# Bias-driven vibrational heating against electron-hole damping

A current through an atomic-scale conductor can excite a vibration, and the same electrons can also damp it. For a broad electronic level at zero temperature, the two effects give the mean vibrational occupation

$$
\bar n=\frac{\Gamma_L\Gamma_R}{\Gamma^2}\left(\frac{eV}{\hbar\omega}-1\right)\frac{\gamma_{eh}}{\gamma_{eh}+\gamma_{ext}},\qquad eV>\hbar\omega ,
$$

with $\gamma_{eh}=4\pi\omega M^2\rho^2$. The derivation obtains the electron distribution from nonequilibrium Green functions (NEGF), converts it into emission and absorption rates, and balances these rates.

## 1. Premises and conventions

**Electrons.** One spin-degenerate level of energy $\varepsilon_0$ couples to a left and a right lead. The coupling widths $\Gamma_L$ and $\Gamma_R$ do not depend on energy, and $\Gamma=\Gamma_L+\Gamma_R$. Electrons do not interact with each other. The leads are at zero temperature with chemical potentials $\mu_L$ and $\mu_R$, where $\mu_L-\mu_R=eV>0$ and $e>0$.

**Vibration.** One harmonic mode of angular frequency $\omega$ couples to the level population $\hat N=\sum_\sigma d_\sigma^\dagger d_\sigma$:

$$
H_{int}=M(b+b^\dagger)\,(\hat N-\langle\hat N\rangle).
$$

Here $M$ is an energy. The mean force has been removed by measuring the mode coordinate from its displaced rest position. The accompanying shift of the level is included in $\varepsilon_0$.

**Broad level.** The density of states per spin, $\rho(E)$, has the constant value $\rho$ from $\mu_R-\hbar\omega$ to $\mu_L+\hbar\omega$.

**Weak coupling.** Transition rates are calculated to order $M^2$. They are small compared with $\omega$ and with $|eV-\hbar\omega|/\hbar$, so the populations of the vibrational states obey a rate equation.

**External damping.** Bulk phonons in the contacts are at zero temperature. They remove quanta at the rate $\gamma_{ext}n$ when the mode holds $n$ quanta, and they return none.

All damping rates $\gamma$ refer to the decay of the occupation, hence of the vibrational energy.

## 2. Which lead fills the level?

Without the vibration, the retarded Green function of the level is

$$
G^r(E)=\frac{1}{E-\varepsilon_0+i\Gamma/2}.
$$

The lesser self-energy carries the lead occupations $f_\alpha$:

$$
\Sigma^<(E)=i\sum_{\alpha=L,R}\Gamma_\alpha f_\alpha(E).
$$

The Keldysh equation $G^<=G^r\Sigma^<G^a$, with $G^a=(G^r)^*$, gives

$$
G^<(E)=2\pi i\sum_\alpha\rho_\alpha(E)f_\alpha(E),
$$

$$
\rho_\alpha(E)=\frac{1}{2\pi}\frac{\Gamma_\alpha}{(E-\varepsilon_0)^2+\Gamma^2/4}.
$$

The empty states follow in the same way:

$$
G^>(E)=-2\pi i\sum_\alpha\rho_\alpha(E)[1-f_\alpha(E)].
$$

The sum $\rho_L+\rho_R$ is the total density $\rho(E)$ per spin. Each lead therefore supplies a fixed share of it:

$$
\rho_\alpha(E)=p_\alpha\,\rho(E),\qquad p_\alpha=\frac{\Gamma_\alpha}{\Gamma},\qquad p_L+p_R=1.
$$

These shares will produce the factor $\Gamma_L\Gamma_R/\Gamma^2$.

## 3. From population noise to transition rates

The fluctuating force on the mode is proportional to $\delta\hat N=\hat N-\langle\hat N\rangle$. Define its spectrum by

$$
S(\Omega)=\int_{-\infty}^{\infty}dt\,e^{i\Omega t}\langle\delta\hat N(t)\,\delta\hat N(0)\rangle .
$$

With this sign convention, $\Omega>0$ means that the electrons absorb the energy $\hbar\Omega$, and $\Omega<0$ means that they release energy.

The squared matrix element of $b^\dagger$ between $n$ and $n+1$ quanta is $n+1$. That of $b$ between $n$ and $n-1$ quanta is $n$. Fermi's golden rule then gives

$$
n\to n+1:\quad (n+1)R_\uparrow,\qquad R_\uparrow=\frac{M^2}{\hbar^2}S(-\omega),
$$

$$
n\to n-1:\quad nR_\downarrow,\qquad R_\downarrow=\frac{M^2}{\hbar^2}S(+\omega).
$$

Since the electrons are noninteracting at this order, Wick's theorem factorizes the correlation function. Both spins contribute equally:

$$
\langle\delta\hat N(t)\delta\hat N(0)\rangle
=2\,\langle d^\dagger(t)d(0)\rangle\langle d(t)d^\dagger(0)\rangle .
$$

The two factors are the time-domain forms of $G^<$ and $G^>$:

$$
\langle d^\dagger(t)d(0)\rangle=\int dE\sum_\alpha\rho_\alpha(E)f_\alpha(E)e^{iEt/\hbar},
$$

$$
\langle d(t)d^\dagger(0)\rangle=\int dE'\sum_\beta\rho_\beta(E')[1-f_\beta(E')]e^{-iE't/\hbar}.
$$

The time integral in $S(\Omega)$ yields $2\pi\hbar\,\delta(\hbar\Omega+E-E')$, which fixes $E'=E+\hbar\Omega$. Hence

$$
S(\Omega)=4\pi\hbar\sum_{\alpha\beta}\int dE\,\rho_\alpha(E)\rho_\beta(E+\hbar\Omega)
f_\alpha(E)[1-f_\beta(E+\hbar\Omega)].
$$

An electron starts in an occupied state fed by lead $\alpha$ and ends in an empty state associated with lead $\beta$. The vibration supplies or receives the energy difference.

## 4. Counting the allowed energy windows

At zero temperature, the product of occupations equals one inside an energy window and zero outside it. Emission requires $E<\mu_\alpha$ and $E-\hbar\omega>\mu_\beta$. Its window has the length

$$
W^{em}_{\alpha\beta}=\max(0,\mu_\alpha-\mu_\beta-\hbar\omega).
$$

Absorption requires $E<\mu_\alpha$ and $E+\hbar\omega>\mu_\beta$. Its window has the length

$$
W^{abs}_{\alpha\beta}=\max(0,\mu_\alpha-\mu_\beta+\hbar\omega).
$$

Above threshold, $eV>\hbar\omega$, the windows are:

| Initial lead → final lead | Weight | Emission window | Absorption window |
|---|---|---|---|
| L → L | $p_L^2$ | 0 | $\hbar\omega$ |
| R → R | $p_R^2$ | 0 | $\hbar\omega$ |
| L → R | $p_Lp_R$ | $eV-\hbar\omega$ | $eV+\hbar\omega$ |
| R → L | $p_Lp_R$ | 0 | 0 |

With constant $\rho$, the emission coefficient is

$$
R_\uparrow=\frac{4\pi M^2\rho^2}{\hbar}\,p_Lp_R(eV-\hbar\omega).
$$

The absorption coefficient is

$$
R_\downarrow=\frac{4\pi M^2\rho^2}{\hbar}
\left[(p_L^2+p_R^2)\hbar\omega+p_Lp_R(eV+\hbar\omega)\right].
$$

Heating requires an electron to pass from the left-fed distribution to an empty right-associated state. Absorption also occurs within the distribution of either lead.

## 5. Electron-hole damping

The electronic damping rate is the difference between the absorption and emission coefficients:

$$
\begin{aligned}
\gamma_{eh}&=R_\downarrow-R_\uparrow\\
&=\frac{4\pi M^2\rho^2}{\hbar}\left(p_L^2+p_R^2+2p_Lp_R\right)\hbar\omega\\
&=4\pi\omega M^2\rho^2 .
\end{aligned}
$$

The last step uses $p_L+p_R=1$. The voltage cancels: bias adds the same amount to $R_\downarrow$ and $R_\uparrow$. The factor of two for spin is already included.

Below threshold, for $0<eV<\hbar\omega$, all emission windows vanish. The R → L absorption window becomes $\hbar\omega-eV$, while the L → R absorption window remains $\hbar\omega+eV$. Their sum is $2\hbar\omega$, so $\gamma_{eh}$ has the same value there.

Above threshold, the emission coefficient can now be written as

$$
R_\uparrow=\gamma_{eh}\,p_Lp_R\left(\frac{eV}{\hbar\omega}-1\right).
$$

## 6. Steady occupation

Let $P_n$ be the probability that the mode holds $n$ quanta. An upward transition adds one quantum, and a downward transition removes one. Averaging over $P_n$ gives

$$
\begin{aligned}
\frac{d\bar n}{dt}
&=\sum_n P_n\left[(n+1)R_\uparrow-n(R_\downarrow+\gamma_{ext})\right]\\
&=R_\uparrow-(\gamma_{eh}+\gamma_{ext})\bar n .
\end{aligned}
$$

The first term is the source due to spontaneous emission. Stimulated emission has been combined with absorption in $\gamma_{eh}$. Setting the derivative to zero gives

$$
\bar n=\frac{R_\uparrow}{\gamma_{eh}+\gamma_{ext}}
=\frac{\Gamma_L\Gamma_R}{\Gamma^2}
\left(\frac{eV}{\hbar\omega}-1\right)
\frac{\gamma_{eh}}{\gamma_{eh}+\gamma_{ext}} .
$$

Below threshold $R_\uparrow=0$, and therefore $\bar n=0$.

For symmetric coupling and no external damping, $\Gamma_L=\Gamma_R=\Gamma/2$ and $\gamma_{ext}=0$. The result becomes

$$
\bar n=\frac{eV-\hbar\omega}{4\hbar\omega}.
$$

The coupling $M$ has cancelled, because it scales heating and electronic damping equally. With $\gamma_{ext}>0$, $M$ matters through the ratio $\gamma_{eh}/\gamma_{ext}$.

The result can also be solved for the bias that produces a chosen occupation $\bar n>0$:

$$
V(\bar n)=\frac{\hbar\omega}{e}\left[1+\bar n\,\frac{\Gamma^2}{\Gamma_L\Gamma_R}\left(1+\frac{\gamma_{ext}}{\gamma_{eh}}\right)\right].
$$

At fixed $\bar n$, stronger external damping raises this bias.

## 7. Effective temperature and heat flow

In the steady state there is no net probability flow between $n=0$ and $n=1$. The same then holds for each higher pair of neighbouring states, so

$$
(n+1)R_\uparrow P_n=(n+1)(R_\downarrow+\gamma_{ext})P_{n+1}.
$$

The ratio $r=P_{n+1}/P_n=R_\uparrow/(R_\downarrow+\gamma_{ext})$ is independent of $n$. The probabilities are therefore $P_n=(1-r)r^n$, with mean $\bar n=r/(1-r)$.

A thermal oscillator has the ratio $r=e^{-\hbar\omega/k_BT}$. Equating the two ratios defines an effective mode temperature:

$$
T_{eff}=\frac{\hbar\omega}{k_B\ln(1+1/\bar n)}.
$$

This temperature describes the vibrational populations; the leads remain at zero temperature by premise.

Each quantum removed by the bulk phonons carries the energy $\hbar\omega$. The heat flow into them is

$$
P_{ext}=\hbar\omega\,\gamma_{ext}\,\bar n .
$$

## 8. Numerical illustration: a gold-chain model

Consider a gold atomic chain between gold contacts, represented by the single-level model above. The given mode energy is 13 meV and the given bias is 65 mV.

The remaining parameters are assumed: $\Gamma_L=$ 1 eV, $\Gamma_R=$ 1 eV, $M=$ 20 meV and $\gamma_{ext}=$ 3 × 10¹⁰ s$^{-1}$. The level is also assumed to lie midway between the two chemical potentials. The results below therefore belong to this model.

At the centre of the level, the density of states per spin is

$$
\rho=\frac{2}{\pi\Gamma},
$$

which equals 0.318 eV$^{-1}$. This is the constant density used in the rate formulas.

| Quantity | Value |
|---|---|
| Mode frequency $\omega$ | 1.98 × 10¹³ s$^{-1}$ |
| Ratio $eV/\hbar\omega$ | 5.00 |
| Electron-hole damping $\gamma_{eh}$ | 1.01 × 10¹⁰ s$^{-1}$ |
| Emission coefficient $R_\uparrow$ | 1.01 × 10¹⁰ s$^{-1}$ |
| Occupation without external damping | 1.00 |
| Occupation with bulk-phonon damping | 0.251 |
| Effective mode temperature | 93.9 K |
| Heat flow into bulk phonons | 1.57 × 10⁻¹¹ W |

The bulk phonons thus reduce the occupation from 1.00 to 0.251. With the same damping rates, a mean occupation of one quantum requires a bias of 220 mV.

The plot below shows the mean occupation against bias, with and without the bulk-phonon damping $\gamma_{ext}=$ 3 × 10¹⁰ s$^{-1}$, for $\hbar\omega=$ 13 meV, $\Gamma_L=$ 1 eV, $\Gamma_R=$ 1 eV and $M=$ 20 meV. Both curves leave zero at the same threshold, $V=\hbar\omega/e=$ 13.0 mV, and then rise linearly. External damping lowers the slope, so the bias at which the mode holds one quantum on average moves from 65 mV to 220 mV.

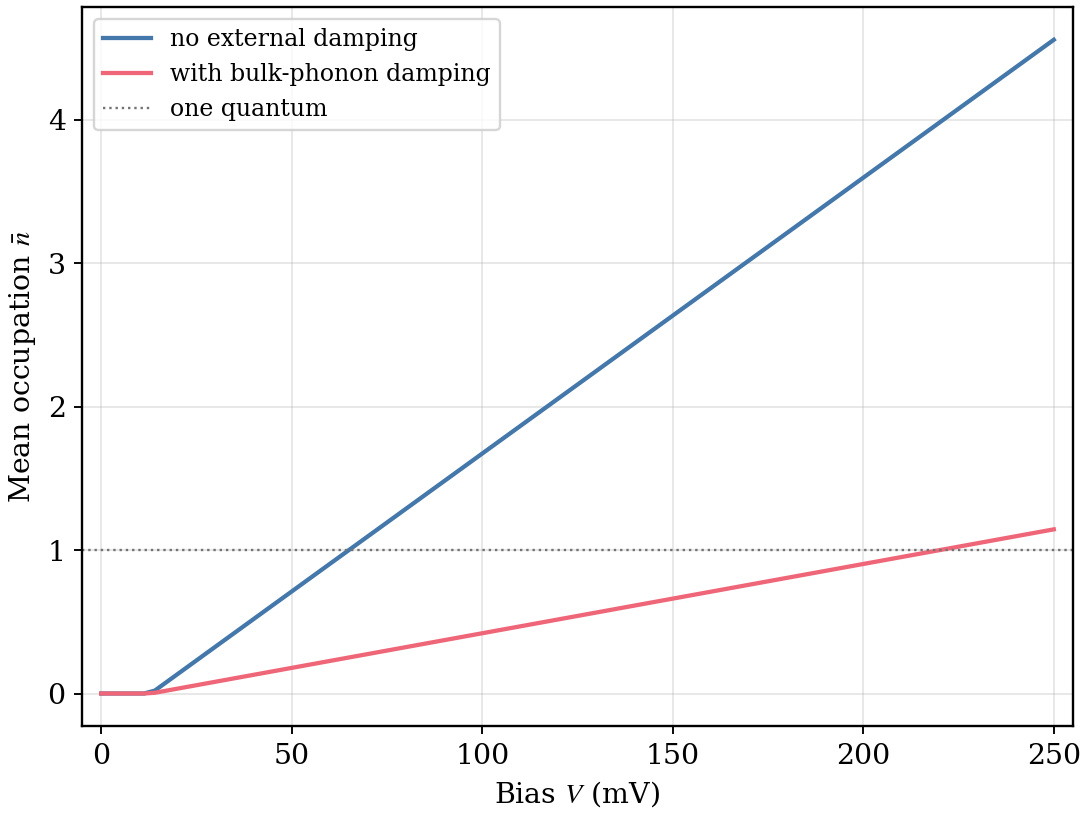

Two premises can be checked for these parameters. The total damping divided by the mode frequency is 0.00203, which is small compared with one. Replacing the constant density by the full Lorentzian in every energy window gives an occupation of 0.2511, compared with 0.2511 from the closed formula.